# The Pegg–Barnett phase operator and the canonical phase distribution

### 1. "A single mode": what is assumed

The system is one lossless mode with inductance $L$ and capacitance $C$. Its flux and charge obey $[\hat\Phi,\hat Q]=i\hbar$, and its Hamiltonian is $\hat H=\hat Q^2/2C+\hat\Phi^2/2L$. With $\omega=1/\sqrt{LC}$ and $Z=\sqrt{L/C}$, define

$$\hat a=\frac{\hat\Phi+iZ\hat Q}{\sqrt{2\hbar Z}},\qquad \hat N=\hat a^\dagger\hat a .$$

Then $[\hat a,\hat a^\dagger]=1$ and $\hat H=\hbar\omega(\hat N+\tfrac12)$. The number states $|n\rangle$, $n=0,1,2,\dots$, form an orthonormal basis with $\hat a|n\rangle=\sqrt n\,|n-1\rangle$.

"Phase" means the argument of the complex amplitude that $\hat a$ represents. It is measured in radians and takes its values in a window $[\varphi_0,\varphi_0+2\pi)$, whose lower edge $\varphi_0$ is a convention. Probabilities follow the Born rule. The states considered are pure and satisfy

$$|\psi\rangle=\sum_{n=0}^\infty c_n|n\rangle,\qquad \sum_n|c_n|^2=1,\qquad \sum_n|c_n|<\infty. \tag{1}$$

The last condition will justify the passage to infinite dimension.

### 2. "Amplitude times phase factor": why the direct route is closed

Suppose that $\hat a=\hat U\sqrt{\hat N}$ with a unitary $\hat U=e^{i\hat\varphi}$. Acting on $|n\rangle$ gives $\hat U|n\rangle=|n-1\rangle$ for every $n\ge1$. These images already make up the whole basis. A unitary operator preserves orthogonality, so $\hat U|0\rangle$ would be orthogonal to every basis vector and would vanish, although it must have norm one. No such $\hat U$ exists.

The commutator $[\hat N,\hat\varphi]=i$ meets a similar obstacle. If the number states lie in the domain of $\hat\varphi$, then

$$\langle n|[\hat N,\hat\varphi]|n'\rangle=(n-n')\langle n|\hat\varphi|n'\rangle .$$

This vanishes for $n=n'$, where the commutation relation would require the value $i$. The construction below supplies an image for $|0\rangle$ and changes the commutator.

### 3. "The phase states are orthonormal": the geometric sum

Keep the states $|0\rangle,\dots,|s\rangle$. They span a space of dimension $D=s+1$. Put $\varepsilon=2\pi/D$ and define

$$|\varphi_m\rangle=\frac1{\sqrt D}\sum_{n=0}^{s}e^{in\varphi_m}|n\rangle,\qquad \varphi_m=\varphi_0+m\varepsilon,\qquad m=0,\dots,s. \tag{2}$$

In the overlap of two such states $\varphi_0$ cancels:

$$\langle\varphi_{m'}|\varphi_m\rangle=\frac1D\sum_{n=0}^{s}z^n,\qquad z=e^{i(m-m')\varepsilon}.$$

For $m=m'$ each term is one and the overlap is one. For $m\ne m'$ we have $0<|m-m'|<D$, so $z\neq1$ while $z^D=1$. The sum is then $(z^D-1)/(z-1)=0$. Since $D$ orthonormal vectors in a space of dimension $D$ are a basis,

$$\langle\varphi_{m'}|\varphi_m\rangle=\delta_{m'm},\qquad \sum_{m=0}^{s}|\varphi_m\rangle\langle\varphi_m|=1. \tag{3}$$

### 4. "Define the phase operator": why it deserves the name

The Pegg–Barnett operator is

$$\hat\varphi_s=\sum_{m=0}^{s}\varphi_m\,|\varphi_m\rangle\langle\varphi_m| . \tag{4}$$

By (3) it is Hermitian, with the distinct eigenvalues $\varphi_m$. Its exponential is

$$e^{i\hat\varphi_s}=\sum_{n=1}^{s}|n-1\rangle\langle n|+e^{iD\varphi_0}|s\rangle\langle0| . \tag{5}$$

To prove this, apply the right side to $|\varphi_m\rangle$. For $n<s$ the coefficient of $|n\rangle$ becomes $e^{i(n+1)\varphi_m}/\sqrt D$. The coefficient of $|s\rangle$ becomes $e^{iD\varphi_0}/\sqrt D$, which equals $e^{i(s+1)\varphi_m}/\sqrt D$ because $D\varphi_m=D\varphi_0+2\pi m$. Every coefficient has thus been multiplied by $e^{i\varphi_m}$, and the two sides of (5) agree on a basis.

The last term of (5) sends the vacuum to the top of the ladder, which provides the image that was missing in note 2. Since $\sqrt{\hat N}|0\rangle=0$, this term drops out of the product

$$e^{i\hat\varphi_s}\sqrt{\hat N}=\sum_{n=1}^s\sqrt n\,|n-1\rangle\langle n| .$$

The right side is $\hat a$ restricted to the truncated space. The restricted amplitude operator therefore factorises into a modulus and a unitary phase factor, and $\hat\varphi_s$ is the angle of that factor.

### 5. "Let $s$ go to infinity": what converges

Project the state (1) on the truncated space and normalise it. The squared norm of the projection, $\nu_s=\sum_{n\le s}|c_n|^2$, tends to one and is positive for large enough $s$. The Born rule and (2) give the probability of the outcome $\varphi_m$:

$$p_m=\varepsilon\,P_s(\varphi_m),\qquad P_s(\varphi)=\frac{1}{2\pi\nu_s}\Big|\sum_{n=0}^{s}c_ne^{-in\varphi}\Big|^2 .$$

The minus sign in the exponent comes from the bra $\langle\varphi_m|$, and the factor $1/2\pi$ comes from $1/D=\varepsilon/2\pi$. Each $p_m$ tends to zero with the spacing $\varepsilon$, so the quantity to follow is the probability per unit angle, $P_s$.

The terms omitted from the amplitude sum have a modulus of at most $\sum_{n>s}|c_n|$. This bound is independent of $\varphi$ and tends to zero by (1). Hence $P_s$ converges uniformly to the continuous function

$$\boxed{P(\varphi)=\frac1{2\pi}\Big|\sum_{n=0}^\infty c_ne^{-in\varphi}\Big|^2} \tag{6}$$

which is called the canonical phase distribution.

Now let $g$ be bounded and piecewise continuous on the window. Then $\langle g(\hat\varphi_s)\rangle=\varepsilon\sum_m g(\varphi_m)P_s(\varphi_m)$. Replacing $P_s$ by $P$ changes this by at most $2\pi\sup|g|\,\sup|P_s-P|$, which tends to zero. What remains is a Riemann sum, so

$$\lim_{s\to\infty}\langle g(\hat\varphi_s)\rangle=\int_{\varphi_0}^{\varphi_0+2\pi}g(\varphi)P(\varphi)\,d\varphi . \tag{7}$$

The choice $g=1$ shows that $P$ is normalised. The choices $g=\varphi$ and $g=\varphi^2$ define the phase variance $(\Delta\varphi)^2=\langle\varphi^2\rangle-\langle\varphi\rangle^2$. The function $P$ is periodic and does not contain $\varphi_0$. The moments can depend on $\varphi_0$ through the limits of integration.

### 6. "Canonical": what distinguishes this distribution

Free evolution multiplies $c_n$ by $e^{-in\omega t}$, apart from a common factor. Inserting this in (6) gives

$$P(\varphi,t)=P(\varphi+\omega t,0).$$

The distribution moves rigidly towards smaller angles, in step with the Heisenberg operator $\hat a(t)=\hat a\,e^{-i\omega t}$.

Other densities share this property. For any positive semidefinite matrix $G$ with unit diagonal, the function

$$P_G(\varphi)=\frac1{2\pi}\sum_{n,n'}c_n^*\,G_{nn'}\,c_{n'}\,e^{i(n-n')\varphi}$$

is non-negative, is normalised and moves in the same way. Its first circular moment is

$$\langle e^{i\varphi}\rangle_G=\sum_n c_n^*\,G_{n,n+1}\,c_{n+1}.$$

The modulus of this moment measures how strongly the density is concentrated in one direction. Positivity of the $2\times2$ principal minors gives $|G_{nn'}|\le1$, so the modulus is at most $\sum_n|c_n||c_{n+1}|$. The distribution (6) has all $G_{nn'}=1$, and it reaches this bound for every state of the form $c_n=|c_n|e^{in\theta}$. For these states no member of the family has a more concentrated phase by this measure.

### 7. "A number state has variance $\pi^2/3$": at finite $s$ and in the limit

For $|n\rangle$ with $n\le s$, equation (2) gives $p_m=1/D$ for all $m$. The index $m$ is uniformly distributed over $0,\dots,D-1$, with

$$\langle m\rangle=\frac{D-1}{2},\qquad \langle m^2\rangle=\frac{(D-1)(2D-1)}{6}.$$

Its variance is therefore $(D^2-1)/12$. Multiplying by $\varepsilon^2$ gives

$$(\Delta\varphi_s)^2=\frac{\pi^2}{3}\Big(1-\frac1{D^2}\Big)\;\longrightarrow\;\frac{\pi^2}{3}. \tag{8}$$

The continuous distribution gives the same limit. Equation (6) reduces to $P=1/2\pi$, the mean is $\varphi_0+\pi$, and the variance is $\int_{-\pi}^{\pi}x^2\,dx/2\pi=\pi^2/3$. The variance depends neither on $n$ nor on $\varphi_0$. The mean is the centre of the chosen window and carries no information about the state.

### 8. "Number and phase are conjugate": the term at the window edge

Write $k=n-n'$ and $q=e^{ik\varepsilon}$. From (2) and (4),

$$\langle n|\hat\varphi_s|n'\rangle=\frac{e^{ik\varphi_0}}{D}\sum_{m=0}^{s}(\varphi_0+m\varepsilon)\,q^m .$$

For $k=0$ this equals $\varphi_0+\pi s/D$. For $k\ne0$ the term in $\varphi_0$ vanishes by the geometric sum of note 3. The other term follows from

$$(q-1)\sum_{m=0}^s m\,q^m=s\,q^D-\sum_{m=1}^{s}q^m=s+1=D .$$

Thus, for $k\neq0$ and with $n$ and $n'$ held fixed in the limit,

$$\langle n|\hat\varphi_s|n'\rangle=\frac{\varepsilon\,e^{ik\varphi_0}}{e^{ik\varepsilon}-1}\;\longrightarrow\;-\frac{i\,e^{ik\varphi_0}}{k}. \tag{9}$$

The matrix elements of $[\hat N,\hat\varphi_s]$ are $k$ times those of $\hat\varphi_s$. They tend to $-ie^{ik\varphi_0}$ off the diagonal and are zero on it, and $i(\delta_{nn'}-e^{ik\varphi_0})$ covers both cases. For a state with finitely many nonzero $c_n$ the limit can be taken term by term. Comparison with (6) gives

$$\lim_{s\to\infty}\langle[\hat N,\hat\varphi_s]\rangle=i\,\big[1-2\pi P(\varphi_0)\big].$$

Robertson's inequality holds for two Hermitian operators at each finite $s$, and its limit for these states is

$$\Delta N\,\Delta\varphi\ge\tfrac12\,\big|1-2\pi P(\varphi_0)\big| . \tag{10}$$

A number state has $2\pi P(\varphi_0)=1$, so the right side vanishes. A sharp photon number is therefore compatible with the finite phase variance (8).

### 9. "Take the limit last": what the other order gives

Let $\hat\varphi_\infty$ be the operator whose off-diagonal elements are the limits in (9) and whose diagonal elements are $\varphi_0+\pi$. The variance of a Hermitian operator in a basis state is the sum of the squared moduli of the off-diagonal elements in that row. Row $n$ has $n$ such elements on one side of the diagonal and infinitely many on the other, so

$$\langle n|\hat\varphi_\infty^2|n\rangle-\langle n|\hat\varphi_\infty|n\rangle^2=\sum_{k=1}^{n}\frac1{k^2}+\frac{\pi^2}{6}. \tag{11}$$

This falls short of $\pi^2/3$ by $\sum_{k>n}k^{-2}$. The missing part can be located. At finite $s$, equation (9) gives

$$|\langle n|\hat\varphi_s|n'\rangle|^2=\frac{(\pi/D)^2}{\sin^2(\pi k/D)} .$$

For a state $n'=D-j$ near the top of the ladder, with $j\ge1$ fixed, this tends to $1/(n+j)^2$. The sum of these limits over $j$ is the deficit. Those states move out of reach when the limit is taken at fixed $n'$, so expectation values have to be formed before $s\to\infty$.

The object that reproduces (7) in the infinite space assigns to each arc $X$ the operator $\hat F(X)$ with

$$\langle n|\hat F(X)|n'\rangle=\frac1{2\pi}\int_Xe^{i(n-n')\varphi}\,d\varphi .$$

By (6), $\langle\hat F(X)\rangle=\int_XP\,d\varphi$. These operators are positive, add over disjoint arcs and give the identity for the full circle, so they form a positive-operator-valued measure.

This measure is not a family of projectors. For $X=[0,\pi]$, the element $\langle0|\hat F|n'\rangle$ is $1/2$ for $n'=0$, has modulus $1/(\pi n')$ for odd $n'$, and vanishes otherwise. Hence

$$\langle0|\hat F^2|0\rangle=\frac14+\frac1{\pi^2}\sum_{n'\ \mathrm{odd}}\frac1{n'^2}=\frac38\ne\frac12=\langle0|\hat F|0\rangle .$$

Spectral measures consist of projectors, so no self-adjoint operator on the oscillator's space has (6) as its distribution in all states.

### 10. "A large coherent state has variance $1/(4\bar n)$": with a bound on the remainder

The coherent state of amplitude $\sqrt{\bar n}\,e^{i\theta}$ has

$$c_n=b_ne^{in\theta},\qquad b_n^2=e^{-\bar n}\,\frac{\bar n^n}{n!},\qquad b_n>0 .$$

The ratio test shows that it satisfies (1). Choose the centred window $\varphi_0=\theta-\pi$ and put $x=\varphi-\theta$. The $b_n$ are real, so $P$ is even in $x$. The mean phase is then $\theta$, and $(\Delta\varphi)^2=\langle x^2\rangle$.

**Replace $x$ by a periodic variable.** Let $y=2\sin(x/2)$, so that $y^2=2-2\cos x=|1-e^{-ix}|^2$. Taylor's theorem for the cosine gives $0\le x^2-y^2\le x^4/12$. Concavity of the sine gives $|x|\le\pi|y|/2$ for $|x|\le\pi$. Together they yield

$$\langle y^2\rangle\le(\Delta\varphi)^2\le\langle y^2\rangle+\frac{\pi^4}{192}\langle y^4\rangle . \tag{12}$$

**Turn the integrals into sums.** Multiplying $\sum_n b_ne^{-inx}$ by $1-e^{-ix}$ replaces each coefficient by $b_n-b_{n-1}$. With $b_{-1}=b_{-2}=0$, Parseval's theorem gives

$$\langle y^2\rangle=\sum_{n\ge0}(b_n-b_{n-1})^2,\qquad \langle y^4\rangle=\sum_{n\ge0}(b_n-2b_{n-1}+b_{n-2})^2 .$$

Put $r=\sqrt{n/\bar n}$ and $u=r^2-1=(n-\bar n)/\bar n$. Then $b_{n-1}=r\,b_n$ and $b_{n-2}=b_n\sqrt{n(n-1)}/\bar n$. Let $\mathbb E$ denote the average over $n$ with the Poisson weights $b_n^2$. The central moments of the Poisson distribution give

$$\mathbb E[u^2]=\frac1{\bar n},\qquad \mathbb E[u^3]=\frac1{\bar n^2},\qquad \mathbb E[u^4]=\frac3{\bar n^2}+\frac1{\bar n^3}.$$

**Evaluate the second moment.** We have $\langle y^2\rangle=\mathbb E[(1-r)^2]$. Substituting $u=(r-1)(r+1)$ verifies the identity

$$(1-r)^2=\frac{u^2}{4}-\frac{u^3}{8}+\frac{r^2+4r+5}{8(1+r)^4}\,u^4 .$$

For $r\ge0$ the coefficient of $u^4$ lies between $0$ and $5/8$. Averaging therefore gives

$$0\le\langle y^2\rangle-\frac1{4\bar n}+\frac1{8\bar n^2}\le\frac58\Big(\frac3{\bar n^2}+\frac1{\bar n^3}\Big). \tag{13}$$

**Bound the fourth moment.** The second difference is

$$b_n-2b_{n-1}+b_{n-2}=b_n\Big[(1-r)^2-\frac{n-\sqrt{n(n-1)}}{\bar n}\Big].$$

Both terms in the bracket are non-negative. The first is at most $u^2$, because $|1-r|=|u|/(1+r)$, and the second is at most $1/\bar n$. The square of a difference of non-negative numbers does not exceed the sum of their squares, so

$$\langle y^4\rangle\le\mathbb E[u^4]+\frac1{\bar n^2}=\frac4{\bar n^2}+\frac1{\bar n^3}. \tag{14}$$

**Collect the bounds.** For $\bar n\ge1$ we have $\bar n^{-3}\le\bar n^{-2}$. Insert (13) and (14) in (12). Since $-\tfrac18+\tfrac52+\tfrac{5\pi^4}{192}<5$,

$$\boxed{\frac1{4\bar n}-\frac1{8\bar n^2}\le(\Delta\varphi)^2\le\frac1{4\bar n}+\frac5{\bar n^2}}\qquad(\bar n\ge1). \tag{15}$$

Thus $4\bar n(\Delta\varphi)^2\to1$ as $\bar n\to\infty$. With $\Delta N=\sqrt{\bar n}$, the product $\Delta N\,\Delta\varphi$ tends to $1/2$.

### 11. "The variance": its dependence on the window

The centred window is a premise of (15). Take $\varphi_0=\theta$ instead, so that the edge cuts through the peak. The distribution is now symmetric about $\theta+\pi$, and a point at angle $x\in[-\pi,\pi]$ from the peak lies at distance $\pi-|x|$ from this mean. The variance becomes

$$\pi^2-2\pi\langle|x|\rangle+\langle x^2\rangle .$$

Because $\langle|x|\rangle\le\langle x^2\rangle^{1/2}\to0$, it tends to $\pi^2$ for large $\bar n$, although $P$ is the same function as before.

For the centred window the variance at any $\bar n$ follows from the Fourier series of (6),

$$P=\frac1{2\pi}\Big(1+2\sum_{k\ge1}A_k\cos kx\Big),\qquad A_k=\sum_{n\ge0}b_nb_{n+k}.$$

The series converges uniformly by (1) and can be integrated term by term. With $\int_{-\pi}^{\pi}x^2\cos kx\,dx=4\pi(-1)^k/k^2$,

$$(\Delta\varphi)^2=\frac{\pi^2}{3}+4\sum_{k\ge1}\frac{(-1)^k}{k^2}A_k . \tag{16}$$

### 12. Numbers: three photons in a superconducting resonator

Model the resonator by the lossless mode of note 1, with the assumed parameters $L$ = 2 nH and $C$ = 0.5 pF, and prepare the Fock state $n$ = 3. The model's frequency is $\omega/2\pi$ = 5.03 GHz, and the energy of the state is $\hbar\omega(n+\tfrac12)$ = 0.0729 meV.

The voltage is $\hat Q/C$, with $\hat Q=-i\sqrt{\hbar/2Z}\,(\hat a-\hat a^\dagger)$. Its mean is zero, and its root-mean-square value is $\sqrt{\hbar\omega(n+\tfrac12)/C}$ = 4.83 × 10⁻⁶ V. The phase statistics depend on the $c_n$ and not on $L$ or $C$.

The smallest truncated space that contains the state has $s=3$. Equation (8) gives:

| $s$ | Probability of each outcome | Spacing $\varepsilon$ (rad) | $(\Delta\varphi_s)^2$ (rad²) |
|---|---|---|---|
| 3 | 1/4 | 1.57 | 3.084 |
| 7 | 1/8 | 0.785 | 3.238 |
| 15 | 1/16 | 0.393 | 3.277 |
| 31 | 1/32 | 0.196 | 3.287 |

In the limit the density is flat, $P$ = 0.159 per radian, and it stays flat under free evolution. The variance is 3.290 rad², so $\Delta\varphi$ = 1.81 rad, or 104 degrees. Both sides of (10) are zero. Taking the limit of the operator first would give, by (11), 3.006 rad², which is too small by 0.284 rad².

A coherent state of the same resonator with the same mean energy has $\bar n$ = 3. In the centred window, equation (16) with amplitudes up to $n=30$ gives a variance of 0.127 rad². This is 1.52 times $1/(4\bar n)$ and lies within the bounds (15). At equal mean energy, the phase spread $\Delta\varphi$ of the three-photon Fock state is 5.09 times that of the coherent state.

The angle $x=\varphi-\theta$ runs across the centred window in the plot, which shows the canonical distribution (6) for the Fock state $n$ = 3 and for coherent states with $\bar n$ = 3 and $\bar n$ = 10. The Fock state is flat at 0.159 per radian, while the coherent state of the same mean energy has a single peak at $x=0$ and almost no weight at the window edges. At the larger $\bar n$ the peak is higher and narrower, in keeping with the approach of the variance to $1/(4\bar n)$.

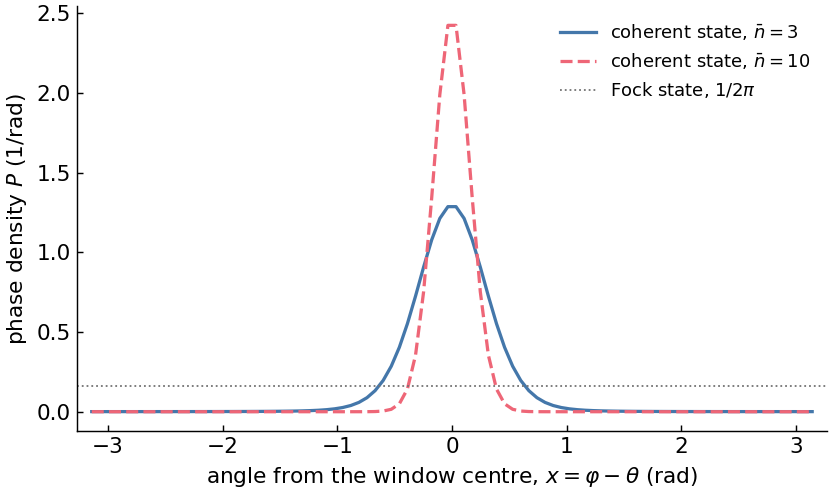

